\section{The cell and its premises}

A collimator cell is a tube placed between the sputter target and the wafer. Atoms that travel close to its axis can pass through it, while oblique atoms end on its wall. Two quantities describe this filter: the fraction $f$ of atoms that pass at a given angle, and the total transmission $T$. We obtain $T$ from a model with three zones, obtain $f$ from the overlap of two circles, and show that the average of $f$ over a cosine flux reproduces the three-zone value. The two results then give the bottom coverage of a via and the deposit on the cell wall.

The cell is a right circular cylinder of diameter $D=2a$ and length $L$, with its entrance on top and its axis along the wafer normal. Its aspect ratio is $A=L/D$, and the polar angle $\theta$ of an atom is measured from the axis. The premises are the following.

\begin{enumerate}
\item Atoms move on straight lines, without collisions in the gas, from the entrance of the cell to the surface on which they land.
\item Every atom that strikes the wall stays there. Nothing is resputtered, and the shape of the cell is held fixed as the deposit grows.
\item The incoming flux is uniform over the entrance and has the same angular distribution at every point.
\item The incoming flux follows the cosine law, unless another law is named.
\end{enumerate}

The cosine law means that atoms cross an element $dS$ of the entrance into the solid angle $d\Omega$ at the rate $I\cos\theta\,dS\,d\Omega$, with a constant radiance $I$. Integration over the downward hemisphere gives the flux density $\Gamma=\pi I$. The share of the incoming atoms between $\theta$ and $\theta+d\theta$ is therefore
\begin{equation}
p(\theta)\,d\theta=2\sin\theta\cos\theta\,d\theta ,\qquad 0\le\theta\le\frac{\pi}{2}.
\label{eq:cosine}
\end{equation}
The transmission $T$ is the number of atoms leaving the exit divided by the number entering the cell. Atoms that land on the top face of the collimator, between the cells, are not counted in it.

The worked example is a model of TiN deposition through a cell with $A=1.5$. The atoms counted are titanium atoms, and the TiN thickness is taken as proportional to the number of them deposited per unit area. Full sticking and the cosine law are assumptions of this model, so the numbers below are the model's. To fix the lengths we assume a diameter of 20 mm, which makes the cell 30 mm long.

\section{The smallest model: three zones on a sphere}

\subsection{The zones}

An atom that enters the cell has two possible fates, capture and transmission. A model that separates them needs one source and two receivers, which makes three zones. To construct them, note that the entrance rim and the exit rim lie on one sphere, centred on the midpoint of the cell axis. Its radius $\rho$ and a convenient shape parameter $\mu$ are
\begin{equation}
\rho=\sqrt{a^2+\frac{L^2}{4}}=a\sqrt{1+A^2},\qquad
\mu=\frac{L}{2\rho}=\frac{A}{\sqrt{1+A^2}} .
\label{eq:sphere}
\end{equation}
The two rims cut this sphere into an upper cap (zone 1), a belt (zone 2) and a lower cap (zone 3). The sphere is a counting surface and does not obstruct the atoms.

By Archimedes' theorem, the part of a sphere between two parallel planes has an area of $2\pi\rho$ times the distance between the planes. The belt has the height $2\rho\mu$, and each cap has the height $\rho(1-\mu)$. The shares of the total area $\Sigma=4\pi\rho^2$ are thus
\begin{equation}
\phi_1=\phi_3=\frac{1-\mu}{2},\qquad \phi_2=\mu .
\label{eq:shares}
\end{equation}

The upper cap can stand in for the source. Any path that crosses the entrance disc downward meets this cap when it is traced backward, and radiance is constant along a straight path in free flight. A cap that emits inward with the uniform radiance $I$ therefore supplies the entrance with the cosine flux of premise 4. Each path is now a chord of the sphere that starts on zone 1, continued through the cell wall where necessary. Its end point decides its fate.

\begin{itemize}
\item A chord that ends on zone 1 lies above the entrance plane and does not enter the cell.
\item A chord that ends on zone 2 crosses the entrance disc but not the exit disc. The belt lies outside the cylinder, so the chord passes through the wall, and the atom is captured.
\item A chord that ends on zone 3 crosses both discs. A cylinder is convex, so the chord stays inside it between the discs, and the atom is transmitted.
\end{itemize}

\subsection{The exchange matrix}

Take two elements $dS$ and $dS'$ of the sphere, joined by a chord of length $s$ that makes the angles $\chi$ and $\chi'$ with their inward normals. Seen from the first element, the second subtends the solid angle $\cos\chi'\,dS'/s^2$. The chord and the two radii form an isosceles triangle, so $\cos\chi=\cos\chi'=s/(2\rho)$. The rate at which the first element sends atoms to the second is then
\begin{equation}
dN=I\,\frac{\cos\chi\cos\chi'}{s^2}\,dS\,dS'
=\frac{I}{4\rho^2}\,dS\,dS'=\frac{\Gamma}{\Sigma}\,dS\,dS' .
\label{eq:kernel}
\end{equation}
The chord length has cancelled: each element spreads its atoms evenly over the whole sphere. Lumping the elements into three zones consequently involves no approximation. When zone $i$ emits with radiance $I$, the rate along chords that end on zone $j$ is
\begin{equation}
N_{ij}=\Gamma\,\Sigma\,\phi_i\phi_j .
\label{eq:exchange}
\end{equation}

The first row of this matrix describes the cell. The rate of entry is the sum of the captured and transmitted rates,
\begin{equation}
N_{\mathrm{in}}=N_{12}+N_{13}=\Gamma\,\Sigma\,\phi_1(1-\phi_1)
=\Gamma\pi\rho^2(1-\mu^2)=\Gamma\pi a^2 ,
\label{eq:entry}
\end{equation}
which is the flux density times the entrance area, as the definition of $\Gamma$ requires. The transmission is
\begin{equation}
T=\frac{N_{13}}{N_{\mathrm{in}}}=\frac{\phi_3}{\phi_2+\phi_3}
=\frac{1-\mu}{1+\mu}=\left(\sqrt{1+A^2}-A\right)^2 .
\label{eq:total}
\end{equation}
The last step uses the fact that $\sqrt{1+A^2}-A$ and $\sqrt{1+A^2}+A$ have the product 1. The diameter has dropped out, so cells of the same shape have the same transmission.

Dividing Eq.~\eqref{eq:exchange} by Eq.~\eqref{eq:entry} gives the complete solution of the model,
\begin{equation}
\frac{N_{ij}}{N_{\mathrm{in}}}=
\begin{pmatrix}
T & 1-T & T\\
1-T & 4\cdot A^2 & 1-T\\
T & 1-T & T
\end{pmatrix},
\label{eq:matrix}
\end{equation}
where the central entry is $4\mu^2/(1-\mu^2)=4\cdot A^2$. Every row is proportional to $(\phi_1,\phi_2,\phi_3)$, so each minor of second order vanishes. The upper left minor yields a design rule, the aspect ratio that gives a chosen transmission:
\begin{equation}
4\cdot A^2T=(1-T)^2,\qquad A=\frac{1-T}{2\sqrt{T}} .
\label{eq:design}
\end{equation}
It also shows that $T$ lies below $1/(4\cdot A^2)$ and that the ratio of the two tends to 1 for a long cell.

\subsection{Numbers for the TiN cell}

For $A=1.5$ the sphere has a radius of 18.0 mm, each cap is 3.03 mm high, and $\mu=0.8321$. Each cap holds the share 0.08397 of the surface, and the belt holds the share 0.8321. Equation~\eqref{eq:total} becomes
\begin{equation}
T=\frac{0.08397}{0.8321+0.08397}=0.0917 .
\label{eq:number}
\end{equation}
Of the titanium atoms that enter, 9.17\% reach the exit and 90.8\% stay on the wall. The long-cell form $1/(4\cdot A^2)$ gives 0.111, too high by the factor $(1-T)^{-2}=1.21$. If a process can accept a transmission as low as 0.05, Eq.~\eqref{eq:design} allows an aspect ratio of up to 2.12.

\section{Resolving the angle: two circles}

The entry $N_{13}$ counts all the lines that cross both discs. We now sort those lines by direction, for which premises 1 to 3 suffice. An atom with polar angle $\theta$ moves sideways by $d=L\tan\theta$ between the entrance plane and the exit plane. It passes if its entry point, shifted by this displacement, still lies within the circle of radius $a$. The successful entry points therefore fill the lens in which the entrance disc overlaps a copy of itself shifted backward by $d$. Since the entrance is illuminated uniformly, $f$ is the area of this lens divided by $\pi a^2$.

Measure the shift in units of the diameter,
\begin{equation}
u=\frac{d}{D}=A\tan\theta .
\label{eq:u}
\end{equation}
For $u<1$ the lens consists of two equal circular segments. Their common chord lies at the distance $d/2=au$ from each centre and subtends there the half-angle $\gamma=\arccos u$. Each segment is a sector of area $a^2\gamma$ less a triangle of area $a^2\sin\gamma\cos\gamma$. For $u>1$ the discs do not overlap. The angular filter is thus
\begin{equation}
f(u)=
\begin{cases}
\dfrac{2}{\pi}\left[\arccos u-u\sqrt{1-u^2}\right], & 0\le u\le 1,\\
0, & u>1 .
\end{cases}
\label{eq:filter}
\end{equation}
Its derivative inside the open range is
\begin{equation}
f'(u)=-\frac{4}{\pi}\sqrt{1-u^2} .
\label{eq:slope}
\end{equation}
The filter falls steadily from $f(0)=1$ to $f(1)=0$. It starts with the slope $-4/\pi$, so it has no flat pass band, and a small tilt already costs atoms in proportion to $\tan\theta$.

The cutoff angle $\theta_c$ belongs to the diagonal of the cell. From $\tan\theta_c=1/A$ we find $\cos\theta_c=\mu$, which identifies the shape parameter of the sphere and turns Eq.~\eqref{eq:total} into
\begin{equation}
T=\frac{1-\cos\theta_c}{1+\cos\theta_c}=\tan^2\frac{\theta_c}{2} .
\label{eq:halfangle}
\end{equation}
The TiN cell has $\theta_c=33.7^\circ$. Solving $f=1/2$ gives $u=0.404$, so half of the atoms are already lost at $\theta=15.1^\circ$. A sharp filter that passed every atom up to $\theta_c$ would transmit $\sin^2\theta_c=0.308$ of a cosine flux. That exceeds the transmission of the cell by the factor $(1+\mu)^2=3.36$.

\section{The general average and the three-zone result}

\subsection{Cosine flux}

The filter does not depend on azimuth. For any normalised distribution $p(\theta)$ of the incoming flux, the general statement is therefore
\begin{equation}
T[p]=\int_0^{\theta_c} f(A\tan\theta)\,p(\theta)\,d\theta .
\label{eq:general}
\end{equation}
We evaluate it for the cosine law without using the sphere. The upper limit is kept free, because a via accepts a limited cone of directions. Let $G(u_0)$ be the fraction of the entering atoms that pass the cell with polar angles below $\theta_0$, where $u_0=A\tan\theta_0\le1$.

Equation~\eqref{eq:cosine} can be written as $p\,d\theta=-d(\cos^2\theta)$, and Eq.~\eqref{eq:u} gives $\cos^2\theta=A^2/(A^2+u^2)$. Integration by parts with Eq.~\eqref{eq:slope} leads to
\begin{equation}
G(u_0)=1-\frac{A^2 f(u_0)}{A^2+u_0^2}-\frac{4}{\pi}\,A^2J(u_0),\qquad
J(u_0)=\int_0^{u_0}\frac{\sqrt{1-u^2}}{A^2+u^2}\,du .
\label{eq:cumulative}
\end{equation}
The substitution $u=\sin\psi$ changes the integrand of $J$ into
\begin{equation}
\frac{\cos^2\psi}{A^2+\sin^2\psi}=\frac{1+A^2}{A^2+\sin^2\psi}-1 .
\label{eq:split}
\end{equation}
The first term on the right has the antiderivative $\mu^{-1}\arctan(\mu^{-1}\tan\psi)$. Hence
\begin{equation}
J(u_0)=\frac{1}{\mu}\arctan\frac{u_0}{\mu\sqrt{1-u_0^2}}-\arcsin u_0 ,\qquad
J(1)=\frac{\pi}{2}\left(\frac{\sqrt{1+A^2}}{A}-1\right).
\label{eq:J}
\end{equation}
At the cutoff the term with $f$ vanishes, and the total is
\begin{equation}
G(1)=1+2\cdot A^2-2\cdot A\sqrt{1+A^2}=\left(\sqrt{1+A^2}-A\right)^2 .
\label{eq:agree}
\end{equation}
This is Eq.~\eqref{eq:total}. The three-zone model and the angular average agree for every aspect ratio, because they count the same set of lines, once by their end points and once by their directions. The table compares the area ratio $\phi_3/(\phi_2+\phi_3)$ with a numerical integration of Eq.~\eqref{eq:general} for the cosine law.

\begin{center}
\begin{tabular}{cccc}
\hline
$A$ & $\theta_c$ (degrees) & three zones & angular integral\\
\hline
$1/2$ & 63.4 & 0.38197 & 0.38197\\
$1$ & 45 & 0.17157 & 0.17157\\
1.5 & 33.7 & 0.091673 & 0.091673\\
$3$ & 18.4 & 0.026334 & 0.026334\\
\hline
\end{tabular}
\end{center}

The angular treatment also tells how the transmitted atoms are distributed. The ratio $G(u)/T$ is the share of them that travel within the angle $\theta=\arctan(u/A)$ of the axis. For the TiN cell the filter and this share take the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$u$ & $\theta$ (degrees) & $f$ & $G/T$\\
\hline
$0$ & 0 & 1 & 0\\
$1/5$ & 7.6 & 0.747 & 0.158\\
$2/5$ & 14.9 & 0.505 & 0.486\\
$3/5$ & 21.8 & 0.285 & 0.788\\
$4/5$ & 28.1 & 0.104 & 0.960\\
$1$ & 33.7 & 0 & 1\\
\hline
\end{tabular}
\end{center}

The median angle of the transmitted atoms, at which $G/T=1/2$, is $15.2^\circ$. The median of the incoming cosine flux, at which $\sin^2\theta=1/2$, is $45^\circ$.

\subsection{The role of the cosine law}

The cancellation in Eq.~\eqref{eq:kernel} used a constant radiance, whereas Eq.~\eqref{eq:filter} did not. To see the consequence, assume instead a flux per unit solid angle proportional to $\cos^3\theta$, so that $p\,d\theta=-d(\cos^4\theta)$. The same integration by parts gives
\begin{equation}
T_{\mathrm{cub}}=1-\frac{4}{\pi}\,A^4\int_0^1\frac{\sqrt{1-u^2}}{(A^2+u^2)^2}\,du=1-\mu ,
\label{eq:cubic}
\end{equation}
since the integral equals $-\partial J(1)/\partial(A^2)=\pi/(4\cdot A^3\sqrt{1+A^2})$. For $A=1.5$ this transmission is 0.168, which is $1+\mu=1.83$ times the cosine value. The filter $f$ is thus a property of the cell under premises 1 to 3, while the total in Eq.~\eqref{eq:total} needs the cosine law as well.

Compared with the cosine law, the $\cos^3\theta$ flux gives the higher transmission at every aspect ratio in the plot, by a factor $1+\mu$ that grows toward 2 for a long cell. The four angular integrals tabulated above fall on the three-zone curve of Eq.~\eqref{eq:total}. The long-cell form $1/(4\cdot A^2)$ approaches that curve from above; it is still too high by the factor 1.21 for the TiN cell, marked at $A=1.5$, and exceeds 1 for $A<1/2$.

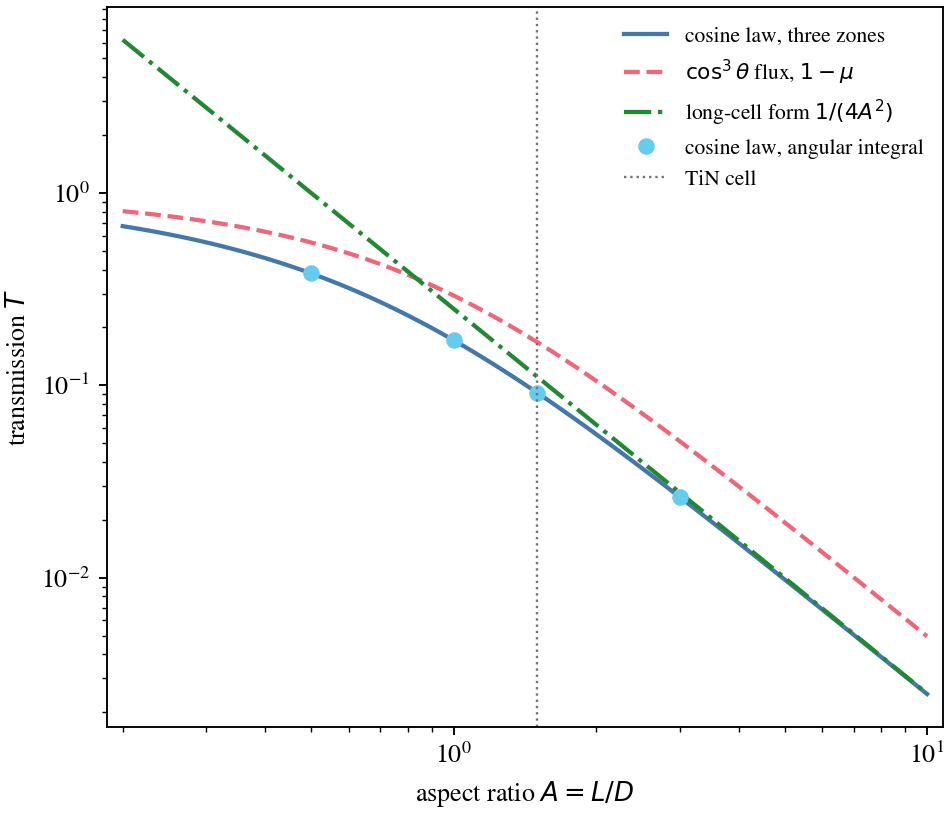

\section{Bottom coverage of a via}

We return to the cosine law and place a wafer below an array of identical cells. Their openings take up a fraction $\eta$ of the collimator area, assumed to be 0.8. The wafer is assumed to receive the lateral average of the transmitted flux, so the flux density on its flat field is $\eta T\Gamma$. The via is a round hole with a vertical wall and a depth-to-diameter ratio $B$. Atoms stick fully on all wafer surfaces, and the shape of the via is held fixed.

Seen from the centre of the bottom, the mouth of the via subtends a cone with $\tan\theta_B=1/(2B)$. The edge of this cone corresponds to $u_B=A/(2B)$. Both the bottom and the field are horizontal, so the same projection factor applies to both, and the flux density at the centre of the bottom is $\eta\Gamma G(u_B)$. Define the bottom coverage $b$ as the thickness at that point divided by the field thickness, and let $b_0$ be its value without a collimator. Then
\begin{equation}
b=\frac{G(u_B)}{T}\quad\text{for } B\ge\frac{A}{2},\qquad
b_0=\sin^2\theta_B=\frac{1}{1+4B^2} .
\label{eq:coverage}
\end{equation}
For $B\le A/2$ the via accepts every transmitted direction at the centre of its bottom, and $b=1$.

The gain in coverage follows from the mean of the filter over the accepted cone, $\bar f=G(u_B)/\sin^2\theta_B$. Since $f$ decreases with angle, this mean lies between the mean over the whole hemisphere, which is $T$, and the axial value 1. Therefore
\begin{equation}
\frac{b}{b_0}=\frac{\bar f}{T},\qquad 1<\frac{b}{b_0}<\frac{1}{T} .
\label{eq:gain}
\end{equation}
A very deep via accepts a narrow cone in which $\bar f$ tends to 1, so its gain approaches $1/T$, which is 10.9 for the TiN cell. Four assumed vias below this cell have the following coverages.

\begin{center}
\begin{tabular}{ccccc}
\hline
$B$ & $b_0$ (\%) & $b$ (\%) & $b/b_0$ & $\bar f$\\
\hline
1 & 20 & 93.1 & 4.66 & 0.427\\
2 & 5.88 & 44.3 & 7.53 & 0.690\\
3 & 2.70 & 23.3 & 8.62 & 0.790\\
5 & 0.990 & 9.43 & 9.53 & 0.873\\
\hline
\end{tabular}
\end{center}

Take the via with $B=2$ and an assumed TiN field thickness of 10 nm. The centre of its bottom receives 4.43 nm with the collimator and 0.588 nm without it. At a fixed incoming flux, the collimator multiplies the field rate by $\eta T=0.0733$ and the bottom rate by $\eta\bar f=0.552$. Both rates fall, and the coverage improves because the field rate falls by the larger factor.

\section{The deposit on the cell wall}

The three-zone result also locates the captured atoms. The part of the cell above the depth $z$ is itself a cell, of aspect ratio $x=z/D$, and under premise 2 no atom returns to it from below. The rate through the cross-section at that depth is thus $N_{\mathrm{in}}T(x)$, where $T(x)$ is Eq.~\eqref{eq:total} with $x$ in place of $A$. A ring of wall of area $\pi D\,dz$ collects the decrease of this rate over $dz$. With $N_{\mathrm{in}}=\Gamma\pi D^2/4$, the flux density on the wall is
\begin{equation}
\frac{\Gamma_{\mathrm{wall}}(x)}{\Gamma}=-\frac{1}{4}\frac{dT}{dx}
=\frac{\left(\sqrt{1+x^2}-x\right)^2}{2\sqrt{1+x^2}} .
\label{eq:wall}
\end{equation}
It falls from $1/2$ at the entrance to 0.0254 at the exit of the TiN cell.

Growing 10 nm on the wafer field takes an incoming dose that would form 136 nm on a flat surface at the entrance, namely the field thickness divided by $\eta T$. During that run the wall gains 68.2 nm at the entrance rim and 3.47 nm at the exit rim. Half of the captured atoms land above the depth at which $T(x)=[1+T(A)]/2$. Equation~\eqref{eq:design} puts this depth at $x=0.307$, so the top 6.15 mm of the 30 mm cell collect half of the TiN deposited on its wall.